\section*{Lamellar gratings beyond the static limit: scaling and regimes}

\subsection*{1. Premises and conventions}

Lines of permittivity $\varepsilon_1$ and width $fp$ alternate along $x$ with spaces of permittivity $\varepsilon_2$ and width $gp$, where $g=1-f$ and $0<f<1$. Both media are isotropic, lossless and non-magnetic, with $\varepsilon_1>\varepsilon_2>0$. Light enters at normal incidence and travels along $z$, parallel to the walls. TE has $E$ along the lines; TM has $H$ along the lines.

A mode varies as $\exp[i(k_0\sqrt N z-\omega t)]$, with $k_0=2\pi/\lambda$ and $\lambda$ the vacuum wavelength. The effective permittivity is $N$ of the fundamental mode. Abbreviations:
\begin{equation}
s=\frac p\lambda,\quad \kappa=k_0p=2\pi s,\quad \Delta=\varepsilon_1-\varepsilon_2,\quad
\varepsilon_\parallel=f\varepsilon_1+g\varepsilon_2,\quad
m=g\varepsilon_1+f\varepsilon_2,\quad
\varepsilon_\perp=\frac{\varepsilon_1\varepsilon_2}{m}.
\end{equation}

\subsection*{2. Dimensional analysis}

With $\xi=x/p$, Maxwell's equations become
\begin{equation}
E''+\kappa^2(\varepsilon-N)E=0,\qquad
\varepsilon\left(\frac{H'}{\varepsilon}\right)'+\kappa^2(\varepsilon-N)H=0 .
\end{equation}
Pitch and wavelength enter through $s$ alone. Multiplying $\varepsilon_1,\varepsilon_2,N$ by a constant and dividing $\kappa^2$ by it changes nothing. Hence
\begin{equation}
\frac{N}{\varepsilon_2}=G\!\left(\frac{\varepsilon_1}{\varepsilon_2},\,f,\,\sqrt{\varepsilon_2}\,\frac p\lambda\right).
\end{equation}
Three numbers remain: contrast, fill and pitch in units of the wavelength in the space.

Multiply the first equation by $E$, the second by $H/\varepsilon$, and integrate over a period:
\begin{equation}
N_{TE}=\frac{\int\varepsilon E^2-\kappa^{-2}\int E'^2}{\int E^2},\qquad
N_{TM}=\frac{\int H^2-\kappa^{-2}\int H'^2/\varepsilon}{\int H^2/\varepsilon}.
\end{equation}
The fundamental mode maximises these quotients. A constant trial field gives $N_{TE}\ge\varepsilon_\parallel$ and $N_{TM}\ge\varepsilon_\perp$. Both quotients stay below $\varepsilon_1$. So finite pitch raises $N$ from a static floor towards a ceiling $\varepsilon_1$.

\subsection*{3. Small pitch: the second-order correction}

A uniform incident field is even about the centres of lines and spaces, so it excites even modes. Take cosines in each layer. Match $E,E'$ for TE and $H,H'/\varepsilon$ for TM. With $u_i=\varepsilon_i-N$, $f_1=f$, $f_2=g$, and $\sigma_i=1$ (TE) or $1/\varepsilon_i$ (TM),
\begin{equation}
\sum_{i=1,2}\sigma_i\sqrt{u_i}\,\tan\!\left(\tfrac12\kappa f_i\sqrt{u_i}\right)=0 .
\end{equation}
Expand the tangents and multiply by $2/\kappa$:
\begin{equation}
\sum_i\sigma_i\left[f_iu_i+\frac{\kappa^2}{12}f_i^3u_i^2+\frac{\kappa^4}{120}f_i^5u_i^3+\dots\right]=0 .
\end{equation}
This contains $\kappa^2$ but no odd power of $\kappa$. Its $N$-derivative at $\kappa=0$ is $-\sum\sigma_if_i\neq0$, so $N$ is a power series in $\kappa^2$ and the first correction is quadratic in $p/\lambda$.

\textbf{Order zero.} $N=\varepsilon_\parallel$ for TE and $N=\varepsilon_\perp$ for TM.

\textbf{Order two, TE.} Insert $u_1=g\Delta$, $u_2=-f\Delta$. The bracket gives $f^3g^2+g^3f^2=f^2g^2$ times $\Delta^2$.

\textbf{Order two, TM.} Let $D=1/\varepsilon_2-1/\varepsilon_1$. Now $u_1=\varepsilon_1\varepsilon_\perp gD$ and $u_2=-\varepsilon_2\varepsilon_\perp fD$. The quadratic sum is $f^2g^2D^2\varepsilon_\perp^2(f\varepsilon_1+g\varepsilon_2)$; division by $\sum\sigma_if_i=1/\varepsilon_\perp$ supplies one more $\varepsilon_\perp$.

Since $\kappa^2/12=\pi^2s^2/3$,
\begin{equation}
\boxed{\;
\begin{aligned}
N_{TE}&=\varepsilon_\parallel+C\,(\varepsilon_1-\varepsilon_2)^2+O(s^4),\\
N_{TM}&=\varepsilon_\perp+C\left(\frac1{\varepsilon_1}-\frac1{\varepsilon_2}\right)^2\varepsilon_\perp^3\varepsilon_\parallel+O(s^4),
\end{aligned}
\qquad C=\frac{\pi^2}{3}f^2g^2\left(\frac p\lambda\right)^2 .}
\end{equation}
Call the two corrections $\delta_{TE}$ and $\delta_{TM}$. Their ratio does not depend on pitch:
\begin{equation}
\rho=\frac{\delta_{TM}}{\delta_{TE}}=\frac{\varepsilon_1\varepsilon_2\,\varepsilon_\parallel}{m^3}.
\end{equation}

\textbf{Order four.} Carrying the series one step further gives
\begin{equation}
\begin{aligned}
N^{(4)}_{TE}&=\frac{\kappa^4}{180}f^3g^3(1-2f)\Delta^3,\\
N^{(4)}_{TM}&=\frac{\kappa^4}{360}f^3g^3D^3\varepsilon_\perp^4\varepsilon_\parallel
\left[3(f\varepsilon_1-g\varepsilon_2)-5\varepsilon_\perp(f-g)\right].
\end{aligned}
\end{equation}
The TE term vanishes at $f=1/2$. Elsewhere its ratio to $\delta_{TE}$ is $\kappa^2fg(1-2f)\Delta/15$.

\subsection*{4. Large pitch}

For $s\to\infty$ the fundamental mode retreats into the line. In the space $\sqrt{u_2}$ is imaginary, and the decay rate tends to $k_0\sqrt\Delta$. Put $y=\tfrac12\kappa f\sqrt{u_1}$ and $v=\pi fs\sqrt\Delta$. To leading orders
\begin{equation}
y\tan y=\frac v\tau,\qquad \tau_{TE}=1,\quad \tau_{TM}=\frac{\varepsilon_2}{\varepsilon_1},
\end{equation}
so $y=\tfrac\pi2(1-\tau/v+\dots)$ and
\begin{equation}
N=\varepsilon_1-\left(\frac{\lambda}{2fp}\right)^2\left[1-\frac{2\tau\lambda}{\pi fp\sqrt\Delta}+\dots\right].
\end{equation}
The polarisations share the ceiling and the first approach to it; they part at order $(\lambda/p)^3$.

\subsection*{5. Fill factor}

\textbf{Thin lines}, $f\to0$ at fixed small $s$. The static shifts from $\varepsilon_2$ are linear in $f$; the corrections are quadratic:
\begin{equation}
\frac{\delta_{TE}}{\varepsilon_\parallel-\varepsilon_2}\to\frac{\pi^2}{3}f\Delta s^2,\qquad
\frac{\delta_{TM}}{\varepsilon_\perp-\varepsilon_2}\to\frac{\pi^2}{3}f\Delta s^2\,\frac{\varepsilon_2}{\varepsilon_1}.
\end{equation}

\textbf{Thin spaces}, $g\to0$. Measured against the static gap to $\varepsilon_1$,
\begin{equation}
\frac{\delta_{TE}}{\varepsilon_1-\varepsilon_\parallel}\to\frac{\pi^2}{3}g\Delta s^2,\qquad
\frac{\delta_{TM}}{\varepsilon_1-\varepsilon_\perp}\to\frac{\pi^2}{3}g\Delta s^2\,\frac{\varepsilon_1}{\varepsilon_2}.
\end{equation}

\textbf{Crossover in fill.} As $f$ grows, $\varepsilon_\parallel$ rises and $m$ falls, so $\rho$ climbs from $(\varepsilon_2/\varepsilon_1)^2$ to $(\varepsilon_1/\varepsilon_2)^2$ and passes 1 once, at $f_*$. At $f=1/2$ it equals $4\varepsilon_1\varepsilon_2/(\varepsilon_1+\varepsilon_2)^2<1$; hence $f_*>1/2$. For small $\Delta$, expanding $\rho=1$ about $f=1/2$ gives
\begin{equation}
f_*=\frac12+\frac{\Delta}{8(\varepsilon_1+\varepsilon_2)}+\dots
\end{equation}
TE is corrected more below $f_*$, TM more above it.

\textbf{Largest correction.} $\delta_{TE}$ peaks at $f=1/2$. For $\delta_{TM}$ the stationary condition is
\begin{equation}
\frac2f-\frac2g+\frac{\Delta}{\varepsilon_\parallel}+\frac{3\Delta}{m}=0,
\end{equation}
whose left side is positive for all $f\le1/2$; the peak lies at $f>1/2$.

\subsection*{6. Contrast}

\textbf{Low contrast}, $\varepsilon_1=\varepsilon_2(1+\eta)$ with $\eta\to0$. Here $\rho=1+(4f-2)\eta+\dots$, so both polarisations shift by $C\Delta^2$ at leading order. The static birefringence is also quadratic in contrast:
\begin{equation}
\varepsilon_\parallel-\varepsilon_\perp=\frac{fg\Delta^2}{m},\qquad
\frac{\delta_{TE}}{\varepsilon_\parallel-\varepsilon_\perp}=\frac{\pi^2}{3}fg\,m\,s^2 .
\end{equation}
Lowering the contrast therefore does not make $\delta_{TE}$ vanish relative to form birefringence. The change of birefringence, $C\Delta^2(1-\rho)$, is cubic in $\eta$ for $f\ne1/2$.

\textbf{High contrast}, $\varepsilon_1/\varepsilon_2\to\infty$ with $\varepsilon_1s^2$ kept small:
\begin{equation}
\frac{\delta_{TE}}{\varepsilon_\parallel}\to\frac{\pi^2}{3}fg^2\,\varepsilon_1s^2,\qquad
\frac{\delta_{TM}}{\varepsilon_\perp}\to\frac{\pi^2}{3}f^3\,\varepsilon_1s^2 .
\end{equation}
The controlling length is the wavelength inside the line, $\lambda/\sqrt{\varepsilon_1}$. The limits $\varepsilon_1\to\infty$ and $s\to0$ do not commute.

\subsection*{7. Crossovers in pitch}

\textbf{Static to second order.} A correction reaches a chosen size $t$ at
\begin{equation}
p_t=\frac{\lambda}{\pi fg\Delta}\sqrt{\frac{3t}{\rho_\sigma}},\qquad \rho_{TE}=1,\quad\rho_{TM}=\rho .
\end{equation}

\textbf{Second order to the ceiling.} Put $t=\varepsilon_1-\varepsilon_\parallel$ or $t=\varepsilon_1-\varepsilon_\perp$ in the same formula. At that pitch $p_x$ the second-order expression equals $\varepsilon_1$, while the true $N$ is still below it.

\textbf{One mode to two.} By the min--max principle each modal $N$ rises with $\kappa$. The second even mode starts to propagate when $N=0$ first solves the dispersion relation at $s>0$. If $f\sqrt{\varepsilon_1}\ne g\sqrt{\varepsilon_2}$, both tangents are positive up to the first pole, and their weighted sum runs from $-\infty$ to $+\infty$ between the first two different poles. When these are the first poles of the two tangents, the threshold $p_c$ lies between
\begin{equation}
\frac{\lambda}{2f\sqrt{\varepsilon_1}}\quad\text{and}\quad\frac{\lambda}{2g\sqrt{\varepsilon_2}} .
\end{equation}

\subsection*{8. Numbers: a model of nitride lines in oxide}

Silicon nitride lines in SiO$_2$ are represented by assumed permittivities $\varepsilon_1=4.0$ and $\varepsilon_2=2.1$ and an assumed fill $f=0.4$. The pitch is 150 nm and the wavelength 1064 nm. All results below belong to this model.

\begin{itemize}
\item Scaled pitch: $s=0.141$; prefactor: $C=0.00377$.
\item Static values: $\varepsilon_\parallel=2.8600$, $\varepsilon_\perp=2.5926$.
\item Corrections: $\delta_{TE}=0.0136$, $\delta_{TM}=0.00960$; ratio $\rho=0.706$.
\item Fourth order relative to second: 0.48\% (TE), 1.3\% (TM).
\item Birefringence $N_{TE}-N_{TM}$: static 0.2674, to second order 0.2714.
\item Equal corrections at $f_*=0.541$; the low-contrast formula gives 0.539. Largest $\delta_{TM}$ at $f=0.650$.
\end{itemize}

Roots of the full dispersion relation against the second-order result:

\begin{center}
\begin{tabular}{ccccc}
$p$ (nm) & $N_{TE}$, root & $N_{TE}$, 2nd order & $N_{TM}$, root & $N_{TM}$, 2nd order\\ \hline
150 & 2.8737 & 2.8736 & 2.6023 & 2.6022\\
300 & 2.9152 & 2.9144 & 2.6331 & 2.6310\\
450 & 2.9852 & 2.9824 & 2.6892 & 2.6790
\end{tabular}
\end{center}

Crossover pitches, with a chosen permittivity tolerance $t=0.01$:

\begin{center}
\begin{tabular}{lcc}
 & TE (nm) & TM (nm)\\ \hline
correction reaches $t$ & 129 & 153\\
second even mode propagates, $p_c$ & 633 & 642\\
second order meets ceiling, $p_x$ & 1374 & 1816
\end{tabular}
\end{center}

The model pitch falls between the two entries of the first row. At this tolerance the static value suffices for TM, while TE needs the correction. In both polarisations the second even mode appears before the second-order expression meets the ceiling.

The plot below shows $N$ of the fundamental mode against pitch, from the full dispersion relation and to second order, with $\varepsilon_1=4.0$, $\varepsilon_2=2.1$, $f=0.4$ and $\lambda=1064$ nm held fixed. In each polarisation the root first rises above the second-order curve, then bends over and stays below the ceiling, which the second-order curve crosses at 1374 nm (TE) and 1816 nm (TM).

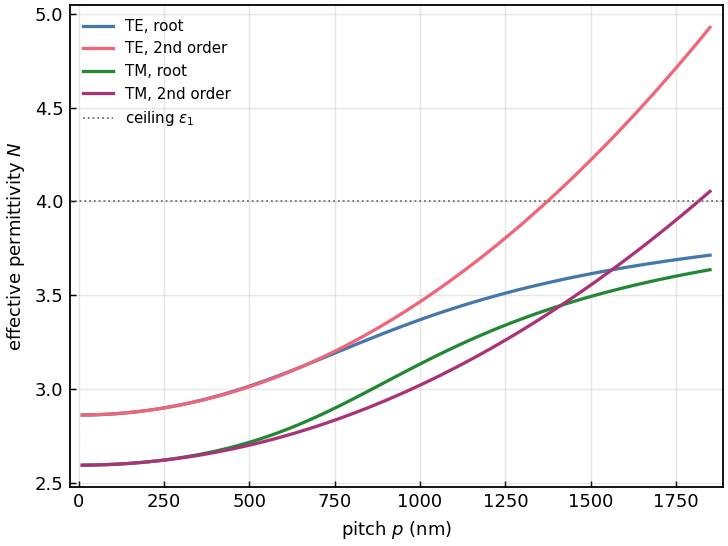

